# Mathieu characteristic values at small $q$ and the first stability zone

## Statement

Mathieu's equation is taken in the form

$$y''+(a-2q\cos 2x)\,y=0, \tag{1}$$

with real $a$ and $q$. By Floquet's theorem it has a solution with $y(x+\pi)=e^{i\pi\nu}y(x)$, where $\nu$ is the characteristic exponent. A point $(a,q)$ is called stable if every solution is bounded on the real axis. The characteristic value $a_n(q)$ is the value of $a$ at which (1) has an even solution with $y(x+\pi)=(-1)^n y(x)$ that reduces to $\cos nx$ at $q=0$. The value $b_n(q)$ belongs in the same way to the odd solution that reduces to $\sin nx$.

**Characteristic values.** As $q\to0$,

$$\begin{aligned}
a_0&=-\tfrac12q^2+\tfrac7{128}q^4+O(q^6),\\
b_1&=1-q-\tfrac18q^2+\tfrac1{64}q^3+O(q^4),\\
a_1&=1+q-\tfrac18q^2-\tfrac1{64}q^3+O(q^4),\\
b_2&=4-\tfrac1{12}q^2+O(q^4),\\
a_2&=4+\tfrac5{12}q^2+O(q^4).
\end{aligned}\tag{2}$$

**First stability zone.** For $q>0$ the first zone is $a_0(q)<a<b_1(q)$. The branch of $\nu$ is chosen to run from 0 to 1 across it. Near the origin

$$\nu^2=a+\tfrac12q^2+O\!\left(|a|q^2+q^4\right). \tag{3}$$

On the line $a=0$ the zone is

$$0<q<q_c,\qquad b_1(q_c)=0, \tag{4}$$

with $q_c$ = 0.908.

### Inverted pendulum ($a<0$)

A point mass on a massless rod of length $l$ swings without friction under gravity $g$, and the pivot has height $-A\cos\Omega t$. In the frame of the pivot, the angle from the upward vertical obeys $l\ddot\theta=(g+A\Omega^2\cos\Omega t)\sin\theta$. Linearising and setting $x=\Omega t/2$ gives (1) with

$$a=-\frac{4}{\Omega^2}\,\frac{g}{l},\qquad q=\frac{2A}{l}.$$

To leading order the condition $a>a_0$ reads $A^2\Omega^2>2gl$. By (3), the slow angular frequency $\omega=\nu\Omega/2$ then obeys $\omega^2\simeq A^2\Omega^2/(2l^2)-g/l$. The condition $a<b_1$ bounds the amplitude from above.

Take a model with the assumed values $l$ = 10 cm, $\Omega/2\pi$ = 50 Hz and $g$ = 9.81 m/s². The edge conditions (7) below place the first zone between $A$ = 4.461 mm and 45.6 mm. The leading-order threshold $\sqrt{2gl}/\Omega$ is 4.459 mm.

### Process-plasma ions in a quadrupole ($a=0$)

An ion of mass $m$ and charge $e$ moves without collisions in the potential $\Phi=-V\cos\Omega t\,(X^2-Y^2)/r_0^2$. With $x=\Omega t/2$, Newton's equation for $X$ is (1) with

$$a=0,\qquad q=\frac{4}{\Omega^2}\,\frac{eV}{mr_0^2},$$

and that for $Y$ has $-q$ in place of $q$. By (4) the ion lies in the first zone if $m>m_c=\dfrac{4}{\Omega^2}\,\dfrac{eV}{q_cr_0^2}$.

For a model quadrupole with the assumed values $r_0$ = 4 mm, $\Omega/2\pi$ = 2 MHz and $V$ = 150 V, the cutoff is $m_c$ = 25.2 amu. The ion F⁺ (19 amu) has $q$ = 1.21, where $b_1<0<a_1$, and is unstable. The ion CF₃⁺ (69 amu) has $q$ = 0.332 and is stable. Its exponent is 0.235 from the leading terms of (3) and 0.240 from the continued-fraction relation (8).

The first zone, between $a_0$ and $b_1$, narrows as $q$ grows, and its upper edge crosses the line $a=0$ at $q_c$ = 0.908. On that line CF₃⁺ in the model quadrupole lies inside the zone, while F⁺ lies in the unstable region between $b_1$ and $a_1$. The three characteristic values are plotted from the continued fractions (7); the series (2) follows $b_1$ closely over the whole range and departs visibly from $a_0$ beyond $q\approx1$.

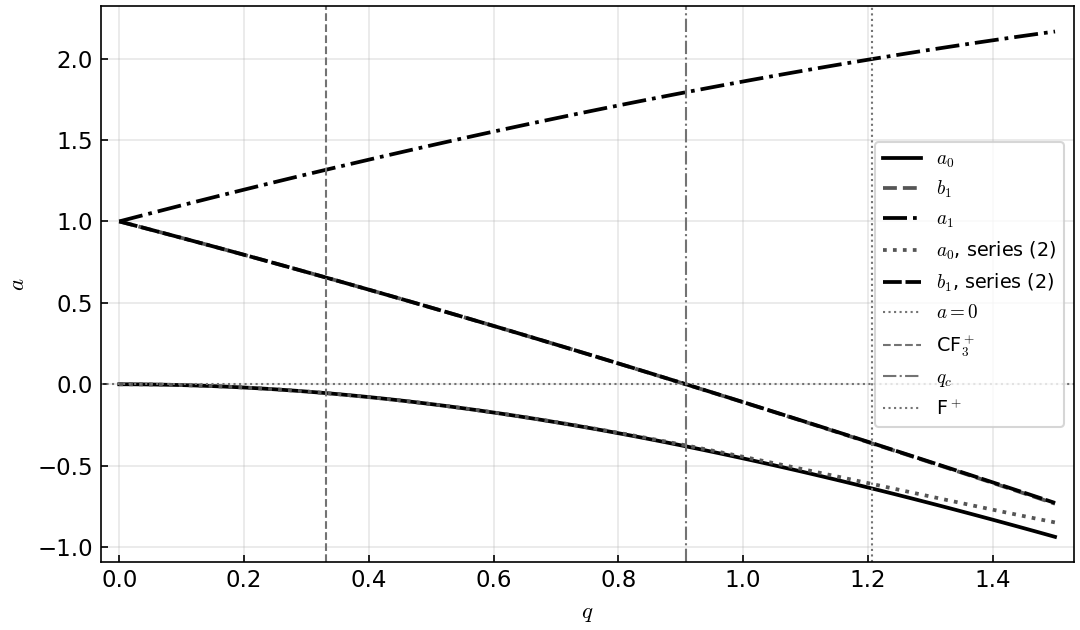

## Ground common to both derivations

The coefficient in (1) is even about $x=0$ and about $x=\pi/2$. Reflection in these points extends a solution on $[0,\pi/2]$ to a periodic or antiperiodic one if it meets one of four pairs of end conditions.

| Values | At $x=0$ | At $x=\pi/2$ |
|---|---|---|
| $a_0,a_2,\dots$ | $y'=0$ | $y'=0$ |
| $a_1,a_3,\dots$ | $y'=0$ | $y=0$ |
| $b_1,b_3,\dots$ | $y=0$ | $y'=0$ |
| $b_2,b_4,\dots$ | $y=0$ | $y=0$ |

Each row is a regular Sturm–Liouville problem with simple eigenvalues. The substitution $x\to\pi/2-x$ reverses the sign of $q$ and exchanges the ends. Hence $a_0$, $a_2$, $b_2$ and $\cos\pi\nu$ are even in $q$, and $b_1(q)=a_1(-q)$.

The oscillation theorem for equations with a real periodic coefficient states that the first stable interval runs from $a_0$ to the smaller of $a_1$ and $b_1$. Points below $a_0$ and points between $a_1$ and $b_1$ are unstable. By Ince's theorem $a_1\ne b_1$ for $q\neq0$. The order $b_1<a_1$, which each derivation finds at small positive $q$, therefore holds for all $q>0$.

By Rayleigh's principle, $a_0$ and $b_1$ are minima of

$$\frac{\int_0^{\pi/2}\left(y'^2+2q\cos2x\;y^2\right)dx}{\int_0^{\pi/2}y^2\,dx},$$

taken without end conditions for $a_0$ and with $y(0)=0$ for $b_1$. A minimum of functions linear in $q$ is concave in $q$. The trial function $y=1$ gives the quotient 0 and is not an eigenfunction for $q>0$, so $a_0<0$. The trial function $\sin x$ gives $b_1\le1-q$. Since $a_0(0)=0$ and $b_1(0)=1$, concavity makes both values strictly decreasing for $q>0$. Thus $b_1$ has a single positive zero $q_c\le1$, and the zone on $a=0$ has the form (4).

## First derivation: Fourier series and continued fractions

### The recurrence

Write the Floquet solution as $y=\sum_k c_ke^{ikx}$, where $k$ runs over $\nu,\nu\pm2,\nu\pm4,\dots$ Since $2\cos2x=e^{2ix}+e^{-2ix}$, equation (1) becomes

$$(a-k^2)\,c_k=q\,(c_{k-2}+c_{k+2}). \tag{5}$$

The Fourier coefficients of a smooth function tend to zero. For $q\ne0$ the recurrence has, up to a factor, one solution that decays as $k\to\infty$. Define $T_k=-q\,c_k/c_{k-2}$ for it. Dividing (5) by $c_k$ gives

$$T_k=\frac{q^2}{k^2-a-T_{k+2}}, \tag{6}$$

and by Pincherle's theorem the continued fraction obtained by repeating (6) represents the decaying solution.

Suppose that $|k^2-a|>2|q|$ for the starting index and all later ones. Each step of (6) then maps the disc $|T|\le|q|$ into itself and contracts it. Consequently $|T_k|\le|q|$, the fraction is analytic in $a$, $k$ and $q^2$, and $T_k=q^2/(k^2-a)+O(q^4)$.

### Characteristic values

For these solutions $k$ is an integer, with $c_{-k}=c_k$ for even $y$ and $c_{-k}=-c_k$ for odd $y$. The lowest equations of (5) are as follows.

- Even $y$, even $k$: $ac_0=2qc_2$ and $(a-4)c_2=q(c_0+c_4)$.
- Odd $k$: $(a-1\mp q)c_1=qc_3$, with the upper sign for even $y$.
- Odd $y$, even $k$: $c_0=0$ and $(a-4)c_2=qc_4$.

Eliminating the higher coefficients by (6) gives

$$\begin{aligned}
a_0:&\quad a=-2T_2,\\
a_1,\ b_1:&\quad a=1\pm q-T_3,\\
b_2:&\quad a=4-T_4,\\
a_2:&\quad a=4+2q^2/a-T_4.
\end{aligned}\tag{7}$$

Near the relevant point $a=n^2$, $q=0$, each right side is analytic, and its derivative with respect to $a$ is $O(q^2)$. The implicit function theorem gives one analytic root, and each substitution into the right side gains two orders in $q$.

For $a_0$, the first substitution gives $a=-q^2/2+O(q^4)$. With $T_4=q^2/16+O(q^4)$, the second gives

$$a_0=\frac{-2q^2}{4+\frac12q^2-\frac1{16}q^2+O(q^4)}=-\frac{q^2}{2}\left(1-\frac{7q^2}{64}\right)+O(q^6).$$

For $a_1$ and $b_1$, insert $a=1\pm q+O(q^2)$:

$$T_3=\frac{q^2}{8\mp q+O(q^2)}=\frac{q^2}{8}\pm\frac{q^3}{64}+O(q^4).$$

Near $a=4$ one has $T_4=q^2/12+O(q^4)$ and $2q^2/a=q^2/2+O(q^4)$. The coefficient of $q^2$ is therefore $-\frac1{12}$ in $b_2$ and $\frac12-\frac1{12}=\frac5{12}$ in $a_2$. This establishes (2).

### The exponent

Take (5) at $k=\nu$. The ratio towards larger $k$ is given by $T_{2+\nu}$. Because (5) contains $k$ through $k^2$, the ratio towards smaller $k$ is given by $T_{2-\nu}$. Hence

$$a=\nu^2-T_{2+\nu}-T_{2-\nu}. \tag{8}$$

For fixed $|\nu|<1$, substituting $a=\nu^2+O(q^2)$ on the right gives

$$a=\nu^2-\frac{q^2}{4(1+\nu)}-\frac{q^2}{4(1-\nu)}+O(q^4)=\nu^2-\frac{q^2}{2(1-\nu^2)}+O(q^4).$$

The right side of (8) is even in $\nu$, so near the origin it is analytic in $\nu^2$. Solving for $\nu^2$ gives (3).

### The end of the zone

At $a=0$ the condition for $b_1$ in (7) is

$$1-q=\cfrac{q^2}{9-\cfrac{q^2}{25-T_7}}. \tag{9}$$

For $0<q\le1$ all denominators in (6) are positive, so $0<T_7\le q$. The right side of (9) increases with $T_7$. Replacing $T_7$ by $q$ and by 0 therefore gives a lower and an upper bound on $q_c$. The two roots are 0.908036 and 0.908047, which establishes the value in (4).

## Second derivation: initial-value problem and Green's function

### The half-period formula

Let $y_c$ and $y_s$ solve (1) with $y_c(0)=y_s'(0)=1$ and $y_c'(0)=y_s(0)=0$. Denote their values and slopes at $\pi/2$ by $C,C'$ and $S,S'$. The Wronskian is constant, so $CS'-SC'=1$. Both solutions obey the Volterra equation

$$y(x)=y(0)+y'(0)\,x+\int_0^x(x-t)\,(2q\cos2t-a)\,y(t)\,dt. \tag{10}$$

On $[0,\pi/2]$ the $j$th term of its iteration is bounded by a constant times $(|a|+2|q|)^jx^{2j}/(2j)!$. Hence $C,C',S,S'$ are entire functions of $a$ and $q$.

Since $y_c$ is even and $y_s$ is odd, the matrix that carries $(y,y')$ from $-\pi/2$ to $\pi/2$ is

$$M=\begin{pmatrix}C&S\\C'&S'\end{pmatrix}\begin{pmatrix}C&-S\\-C'&S'\end{pmatrix}^{-1}.$$

Its eigenvalues are $e^{\pm i\pi\nu}$, so $\cos\pi\nu=\frac12\operatorname{tr}M=CS'+SC'$. With the Wronskian this becomes

$$\sin^2\frac{\pi\nu}{2}=-SC',\qquad\cos^2\frac{\pi\nu}{2}=CS'. \tag{11}$$

The four rows of the table are, in order, the zeros of $C'$, $C$, $S'$ and $S$. At $q=0$, with $\kappa=\sqrt a$,

$$C=S'=\cos\frac{\pi\kappa}{2},\qquad C'=-\kappa\sin\frac{\pi\kappa}{2},\qquad S=\frac1\kappa\sin\frac{\pi\kappa}{2}.$$

All their zeros in $a$ are simple. Each therefore continues to a power series $a=n^2+\sum_{j\ge1}\lambda_jq^j$ that converges near $q=0$.

### Characteristic values

Expand $y=\sum_jq^jy_j$, with $y_0=\cos nx$ or $\sin nx$ and $y_j(0)=y_j'(0)=0$ for $j\ge1$. Order $q^j$ of (1) is

$$y_j''+n^2y_j=f_j,\qquad f_j=2\cos2x\;y_{j-1}-\sum_{i=1}^j\lambda_iy_{j-i}.$$

The causal Green's function gives

$$y_j(x)=\int_0^x\frac{\sin n(x-t)}{n}\,f_j(t)\,dt,$$

with the kernel $x-t$ for $n=0$. For $p\ne n$ this integral maps

$$\cos px\mapsto\frac{\cos px-\cos nx}{n^2-p^2},\qquad\sin px\mapsto\frac{\sin px-(p/n)\sin nx}{n^2-p^2}.$$

Green's identity reads

$$\left(y_0y_j'-y_0'y_j\right)_{x=\pi/2}=\int_0^{\pi/2}y_0f_j\,dx.$$

The function $y_0$ meets the end condition at $\pi/2$, so $y_j$ meets it if and only if the integral vanishes. The harmonics belonging to one row of the table are orthogonal on $[0,\pi/2]$. Thus $\lambda_j$ is fixed by requiring that $f_j$ contain no multiple of $y_0$.

**Case $y_0=1$.** The first three orders are

$$\begin{aligned}
f_1&=2\cos2x-\lambda_1,\\
y_1&=\tfrac12(1-\cos2x),\\
f_2&=-\tfrac12-\lambda_2+\cos2x-\tfrac12\cos4x,\\
y_2&=\tfrac14(1-\cos2x)-\tfrac1{32}(1-\cos4x),\\
f_3&=-\lambda_3+\tfrac7{32}\cos2x-\tfrac14\cos4x+\tfrac1{32}\cos6x,\\
y_3&=\tfrac7{128}(1-\cos2x)-\tfrac1{64}(1-\cos4x)+\tfrac1{1152}(1-\cos6x),
\end{aligned}$$

with $\lambda_1=0$, $\lambda_2=-\frac12$ and $\lambda_3=0$. The constant term of $f_4=2\cos2x\,y_3+\frac12y_2-\lambda_4$ is $-\frac7{128}+\frac7{64}-\lambda_4$. Hence $\lambda_4=\frac7{128}$.

**Case $y_0=\cos x$.** Here

$$\begin{aligned}
f_1&=(1-\lambda_1)\cos x+\cos3x,\\
y_1&=\tfrac18(\cos x-\cos3x),\\
f_2&=-\left(\tfrac18+\lambda_2\right)\cos x+\tfrac14\cos3x-\tfrac18\cos5x,\\
y_2&=\tfrac1{192}(5\cos x-6\cos3x+\cos5x),
\end{aligned}$$

with $\lambda_1=1$ and $\lambda_2=-\frac18$. In $f_3=2\cos2x\,y_2-y_2+\frac18y_1-\lambda_3\cos x$, the coefficient of $\cos x$ is $-\frac1{192}-\frac5{192}+\frac1{64}-\lambda_3$. Hence $\lambda_3=-\frac1{64}$. This gives $a_1$, and reversing the sign of $q$ gives $b_1$.

**Case $y_0=\sin2x$.** From $f_1=\sin4x-\lambda_1\sin2x$ follow $\lambda_1=0$ and $y_1=\frac16\sin2x-\frac1{12}\sin4x$. The coefficient of $\sin2x$ in $f_2$ is $-\frac1{12}-\lambda_2$, so $\lambda_2=-\frac1{12}$.

**Case $y_0=\cos2x$.** From $f_1=1+\cos4x-\lambda_1\cos2x$ follow $\lambda_1=0$ and $y_1=\frac14-\frac16\cos2x-\frac1{12}\cos4x$. The coefficient of $\cos2x$ in $f_2$ is $\frac12-\frac1{12}-\lambda_2$, so $\lambda_2=\frac5{12}$.

Evenness in $q$ removes the next odd power from $a_0$, $b_2$ and $a_2$, which completes (2).

### The exponent

Near the origin $C'$ has a simple zero at $a=a_0(q)$, so $C'=(a-a_0)G(a,q)$ with $G$ analytic. The values at $q=0$ give $G=-\pi/2$ and $S=\pi/2$ at the origin. By (11),

$$\sin^2\frac{\pi\nu}{2}=\frac{\pi^2}{4}(a-a_0)\left[1+O\!\left(|a|+q^2\right)\right].$$

The bracket has no term linear in $q$, because $\cos\pi\nu$ and $a_0$ are even in $q$. The left side is an analytic function of $\nu^2$ that begins with $\pi^2\nu^2/4$. Inverting it gives $\nu^2=(a-a_0)[1+O(|a|+q^2)]$. At $q=0$ one has $\nu^2=a$, so the remainder contains no pure power of $a$. Inserting $a_0=-q^2/2+O(q^4)$ gives (3).

### The end of the zone

The number $q_c$ is the smallest positive zero of $S'$ at $a=0$. Iterating (10) gives $y_s=\sum_jq^js_j$, with $s_j''=2\cos2x\,s_{j-1}$ and zero initial data for $j\ge1$:

$$\begin{aligned}
s_0&=x,\qquad s_1=\tfrac12(\sin2x-x-x\cos2x),\\
s_2&=\tfrac{13}{32}x-\tfrac1{12}x^3+\tfrac14x\cos2x+\tfrac1{32}x\cos4x-\tfrac14\sin2x-\tfrac3{64}\sin4x.
\end{aligned}$$

Then $S'=1+\sum_{j\ge1}\sigma_jq^j$, where

$$\sigma_j=2\int_0^{\pi/2}\cos2x\;s_{j-1}\,dx=-2\int_0^{\pi/2}\cos^2x\,\cos2x\;s_{j-2}\,dx.$$

The second form, valid for $j\ge2$, follows from two integrations by parts with $2\cos2x=-(\cos^2x)''$. Evaluating the integrals gives

$$S'=1-q+\left(\frac12-\frac{\pi^2}{16}\right)q^2+\left(\frac{\pi^2}{16}-\frac{11}{18}\right)q^3+\left(\frac{\pi^4}{1536}-\frac{57\pi^2}{1024}+\frac{35}{72}\right)q^4+\cdots \tag{12}$$

This series converges for every $q$, so by Hurwitz's theorem a zero of its partial sums tends to $q_c$. Cut after $q^2$, $q^3$ and $q^4$, it vanishes at 0.90442, 0.90796 and 0.90805. The last two values reproduce (4) to three decimals.

## What each route assumes

**Both routes** start from the linear, undamped equation (1) with real parameters. They share the reflection symmetries, the theorems of Floquet and Ince, the oscillation theorem and Rayleigh's principle, which together identify the edges of the zone. Neither uses a coefficient computed by the other. Both obtain (2) from the implicit function theorem, so (2) is established in a neighbourhood of $q=0$, and (3) in a neighbourhood of $a=q=0$. Neither takes $q_c$ from (2): the quadratic $1-q-q^2/8$ vanishes at $2\sqrt6-4$ = 0.899, below $q_c$.

**The Fourier route** assumes the Floquet form at the outset and selects the solution by the decay of its coefficients. It needs the modulation to be a single harmonic, since this makes (5) a three-term recurrence and (6) a continued fraction. Its analyticity argument needs $|k^2-a|>2|q|$ along each tail, which is why the resonant harmonics are kept outside the fractions in (7). Its two-sided bound on $q_c$ rests on the positivity of the denominators for $a=0$ and $0<q\le1$.

**The initial-value route** assumes a continuous coefficient on a finite interval, which makes the iteration of (10) converge for all $a$ and $q$. It needs the coefficient to be even, for the factorisation (11), and the unperturbed zeros to be simple, for the power series in $q$. The form $\cos2x$ enters through the symmetry under $q\to-q$ and through the evaluation of the integrals. This route obtains $q_c$ as a limit of zeros of the partial sums of (12).